# Closed CCD and linearised CCD solutions for two electrons in two orbitals

## Statement

Two electrons occupy a space built from two real orthonormal orbitals $\varphi_1,\varphi_2$. The reference is $|0\rangle=|\varphi_1\alpha\,\varphi_1\beta\rangle$, the doubly excited determinant is $|D\rangle=|\varphi_2\alpha\,\varphi_2\beta\rangle$, and the single excitation is omitted. Define

$$E_0=\langle 0|H|0\rangle,\qquad 2\Delta=\langle D|H-E_0|D\rangle,\qquad K=\langle 0|H|D\rangle ,$$

with $\Delta>0$ and $K\neq 0$ real. Correlation energies are counted from $E_0$.

1. **CCD.** The amplitude $t$ obeys
$$K+2\Delta t-Kt^2=0,\qquad E_{\rm corr}=Kt. \tag{1}$$
The root that vanishes as $K\to0$ gives
$$E_{\rm CCD}=\Delta-\sqrt{\Delta^2+K^2}. \tag{2}$$
This is the lowest eigenvalue of $H-E_0$ projected on the span of $|0\rangle$ and $|D\rangle$.

2. **Linearised CCD (LCCD).** Without the quadratic term,
$$E_{\rm LCCD}=-\frac{K^2}{2\Delta}. \tag{3}$$

3. **Difference.** The linearised energy lies below the CCD energy by
$$E_{\rm CCD}-E_{\rm LCCD}=\frac{E_{\rm CCD}^2}{2\Delta}, \tag{4}$$
which is positive, smaller than $K^4/(8\Delta^3)$, and tends to that value in ratio as $K/\Delta\to0$. As $\Delta\to0^+$ at fixed $K$, $E_{\rm CCD}\to-|K|$ while $E_{\rm LCCD}\to-\infty$.

## Proof

### The excitation operator

The double excitation operator is

$$T=t\,a^\dagger_{2\alpha}a^\dagger_{2\beta}a_{1\beta}a_{1\alpha}.$$

Its annihilators require both spin orbitals of $\varphi_1$ to be filled. Among two-electron determinants, $|0\rangle$ alone meets this requirement. With $|0\rangle=a^\dagger_{1\alpha}a^\dagger_{1\beta}|{\rm vac}\rangle$ and $|D\rangle=a^\dagger_{2\alpha}a^\dagger_{2\beta}|{\rm vac}\rangle$, the action on the two-electron space is therefore

$$T=t\,|D\rangle\langle 0|.$$

Since $\langle0|D\rangle=0$, it follows that $T^2=0$, and

$$e^{T}=1+T,\qquad e^{-T}=1-T.$$

Hence $e^T|0\rangle=|0\rangle+t|D\rangle$ and $\langle D|e^{-T}=\langle D|-t\langle0|$.

### The CCD equations

The coupled cluster conditions are $\langle0|e^{-T}He^T|0\rangle=E$ and $\langle D|e^{-T}He^T|0\rangle=0$. Because $\langle0|T=0$, the first one reads

$$E=\langle0|H\big(|0\rangle+t|D\rangle\big)=E_0+Kt .$$

The second one is

$$\begin{aligned}
0&=\big(\langle D|-t\langle0|\big)H\big(|0\rangle+t|D\rangle\big)\\
&=K+t(E_0+2\Delta)-tE_0-t^2K\\
&=K+2\Delta t-Kt^2 .
\end{aligned}$$

This proves (1). All matrix elements used lie between $|0\rangle$ and $|D\rangle$, so couplings to the omitted single excitation do not enter.

The commutator expansion identifies the origin of each term:

$$\langle D|[H,T]|0\rangle=2\Delta t,\qquad \tfrac12\langle D|[[H,T],T]|0\rangle=-\langle D|THT|0\rangle=-Kt^2 .$$

In the second expression the terms $HT^2$ and $T^2H$ vanish by $T^2=0$. Every term of the triple commutator contains two adjacent factors $T$, so it vanishes as well, and the expansion ends at second order.

### Roots and equality with the eigenvalue

The quadratic equation has the roots

$$t_\pm=\frac{\Delta\pm\sqrt{\Delta^2+K^2}}{K}.$$

Multiplying numerator and denominator of $t_-$ by $\Delta+\sqrt{\Delta^2+K^2}$ gives

$$t_-=-\frac{K}{\Delta+\sqrt{\Delta^2+K^2}} .$$

For $\Delta>0$ this root tends to zero with $K$, whereas $|t_+|=1/|t_-|$ grows without bound. The energy $Kt_-$ is (2).

For the comparison with diagonalisation, write the eigenvector as $|0\rangle+t|D\rangle$. The two rows of the projected eigenvalue equation are

$$Kt=E_{\rm corr},\qquad K+2\Delta t=E_{\rm corr}\,t .$$

Inserting the first row in the second gives $K+2\Delta t=Kt^2$, which is the CCD equation. Each root $t_\pm$ thus supplies an eigenvector. The eigenvalues are $\Delta\pm\sqrt{\Delta^2+K^2}$, and $t_-$ belongs to the lower one.

### The linearised solution and its difference from CCD

LCCD retains the terms of the amplitude equation up to first order in $T$:

$$K+2\Delta t=0,\qquad t_{\rm LCCD}=-\frac{K}{2\Delta}.$$

The energy expression $Kt$ then gives (3).

Set $E=E_{\rm CCD}=Kt_-$. Multiplication of the CCD equation by $K$ yields

$$K^2+2\Delta E-E^2=0 .$$

Division by $2\Delta$ and rearrangement give

$$E+\frac{K^2}{2\Delta}=\frac{E^2}{2\Delta},$$

which is (4). Its right side is positive because $E\neq0$ and $\Delta>0$.

From the second form of $t_-$,

$$E=-\frac{K^2}{\Delta+\sqrt{\Delta^2+K^2}} ,$$

so that

$$\frac{E_{\rm CCD}-E_{\rm LCCD}}{K^4/(8\Delta^3)}
=\left(\frac{2\Delta}{\Delta+\sqrt{\Delta^2+K^2}}\right)^2 .$$

The square root exceeds $\Delta$, hence this ratio is below one. It tends to one as $K/\Delta\to0$, which proves the leading-order difference $K^4/(8\Delta^3)$.

For $\Delta\to0^+$ at fixed $K$, (2) tends to $-|K|$ and (3) decreases without bound. At $\Delta=0$ the linearised equation becomes $K=0$, which contradicts $K\neq0$. The full equation becomes $t^2=1$ and remains soluble. The quadratic term therefore keeps the CCD energy finite. ∎

The plot below shows the correlation energies (2) and (3) at fixed $K$, in units of $|K|$, as functions of $\Delta/|K|$. The two curves nearly merge at large $\Delta/|K|$. Towards small $\Delta$ the LCCD energy falls through $-|K|$ at $\Delta=|K|/2$ and continues downwards, while the CCD energy stays above $-|K|$.

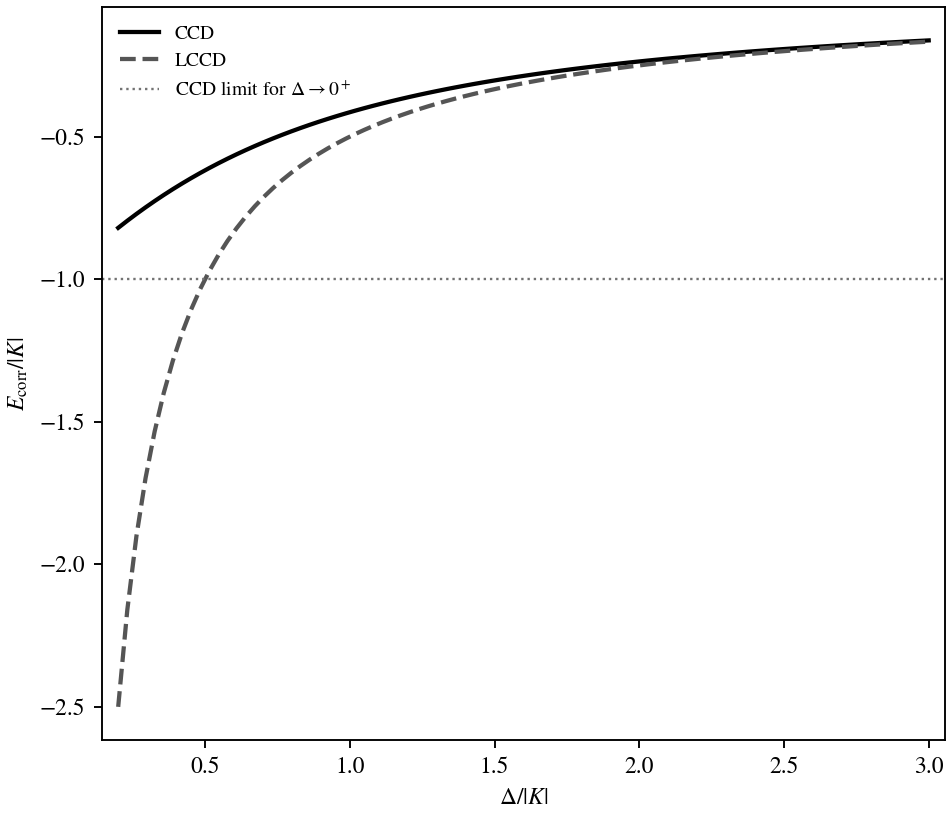

## Two s functions for a two-electron ion

### Basis and integrals

Take a fixed point nucleus of charge $Z$ and the nonrelativistic Hamiltonian in Hartree atomic units. The orbitals are $\varphi_i=R_i/\sqrt{4\pi}$ with

$$R_1=2\zeta^{3/2}e^{-\zeta r},\qquad R_2=\frac{2\zeta^{3/2}}{\sqrt3}\,(3-2\zeta r)\,e^{-\zeta r}.$$

Let $s=\zeta r$. All integrals below follow from $\int_0^\infty s^n e^{-as}\,ds=n!/a^{n+1}$. In particular, the overlap is proportional to

$$\int_0^\infty(3s^2-2s^3)e^{-2s}\,ds=\frac34-\frac34=0,$$

and both functions have unit norm.

With $u_i=rR_i$, the kinetic energy is $\frac12\int_0^\infty(u_i')^2dr$. The kinetic energies are $\zeta^2/2$ for $\varphi_1$ and $7\zeta^2/6$ for $\varphi_2$. The mean value of $1/r$ is $\zeta$ for both. The one-electron energies are therefore

$$h_{11}=\frac{\zeta^2}{2}-Z\zeta,\qquad h_{22}=\frac{7\zeta^2}{6}-Z\zeta .$$

For spherical charge distributions, the angular average of $1/r_{12}$ is $1/\max(r_1,r_2)$. The two regions $r_1<r_2$ and $r_1>r_2$ contribute equally to the self-repulsion of a radial distribution $\rho(s)$, so

$$J[\rho]=2\zeta\int_0^\infty\frac{\rho(s)}{s}\,Q(s)\,ds,\qquad Q(s)=\int_0^s\rho(x)\,dx .$$

**Both electrons in $\varphi_1$.** Here $\rho=4s^2e^{-2s}$ and $Q=1-(1+2s+2s^2)e^{-2s}$. Thus

$$J_{11}=2\zeta\left(1-\frac{11}{16}\right)=\frac{5\zeta}{8}.$$

**Both electrons in $\varphi_2$.** Here $\rho=\frac43s^2(3-2s)^2e^{-2s}$ and

$$Q=1-\left(1+2s+2s^2-\tfrac83s^3+\tfrac83s^4\right)e^{-2s}.$$

Differentiation of $Q$ returns $\rho$, and $Q(0)=0$. The first term of $Q$ contributes $1$ to the integral, and the second subtracts

$$\tfrac34+\tfrac14-\tfrac1{16}-\tfrac54+\tfrac52-\tfrac52+\tfrac{35}{32}=\tfrac{25}{32},$$

where the summands belong to the powers $s^1$ to $s^7$ of the integrand. Hence

$$J_{22}=2\zeta\left(1-\frac{25}{32}\right)=\frac{7\zeta}{16}.$$

**Coupling.** The determinants $|0\rangle$ and $|D\rangle$ differ in two spin orbitals. By the Slater–Condon rules the one-electron part vanishes, and spin integration removes the exchange term. What remains is the self-repulsion of the product distribution $\varphi_1\varphi_2$, for which

$$\rho=\frac4{\sqrt3}(3s^2-2s^3)e^{-2s},\qquad Q=\frac4{\sqrt3}s^3e^{-2s}.$$

Therefore

$$K=\frac{32\zeta}{3}\int_0^\infty(3s^4-2s^5)e^{-4s}\,ds=\frac{\zeta}{8}.$$

The diagonal energies are $E_0=2h_{11}+J_{11}$ and $\langle D|H|D\rangle=2h_{22}+J_{22}$. The nuclear attraction cancels in their difference, which gives

$$2\Delta=\frac{4\zeta^2}{3}-\frac{3\zeta}{16},\qquad \Delta=\frac{2\zeta^2}{3}-\frac{3\zeta}{32}. \tag{5}$$

### Choice of the exponent

The reference energy is

$$E_0(\zeta)=\zeta^2-2Z\zeta+\frac58\zeta .$$

Its derivative vanishes at $\zeta=Z-\frac5{16}$, and its second derivative is positive, so this exponent minimises $E_0$.

The same choice removes the coupling between the reference and the singlet single excitation $|S\rangle$. Differentiation gives $\partial R_1/\partial\zeta=(\sqrt3/2\zeta)R_2$. The derivative of the reference determinant is consequently $(\sqrt6/2\zeta)|S\rangle$, and

$$\frac{dE_0}{d\zeta}=\frac{\sqrt6}{\zeta}\langle0|H|S\rangle=0 .$$

This condition does not fix $\langle S|H|D\rangle$. The omission of $|S\rangle$ remains a premise, and the CCD energy refers to the two-determinant model.

### Numerical illustration: H⁻

For H⁻, $Z=$ 1 and $\zeta=$ 0.6875 in units of the inverse Bohr radius. Equation (5) and $K=\zeta/8$ give the following values.

| Quantity | Value in hartree |
|---|---:|
| $E_0$ | −0.47266 |
| $\Delta$ | 0.25065 |
| $K$ | 0.085938 |
| $E_{\rm CCD}$ | −0.014323 |
| $E_{\rm LCCD}$ | −0.014732 |
| $E_{\rm CCD}-E_{\rm LCCD}$ | 4.092 × 10⁻⁴ |
| $K^4/(8\Delta^3)$ | 4.329 × 10⁻⁴ |

The CCD amplitude is $t=$ −0.1667. Diagonalisation of the two-determinant matrix gives the same correlation energy as CCD, −389.7 meV. LCCD gives −400.9 meV and lies lower by 11.1 meV. The leading-order expression gives 11.8 meV for this difference, which is larger than the actual difference, as the bound requires.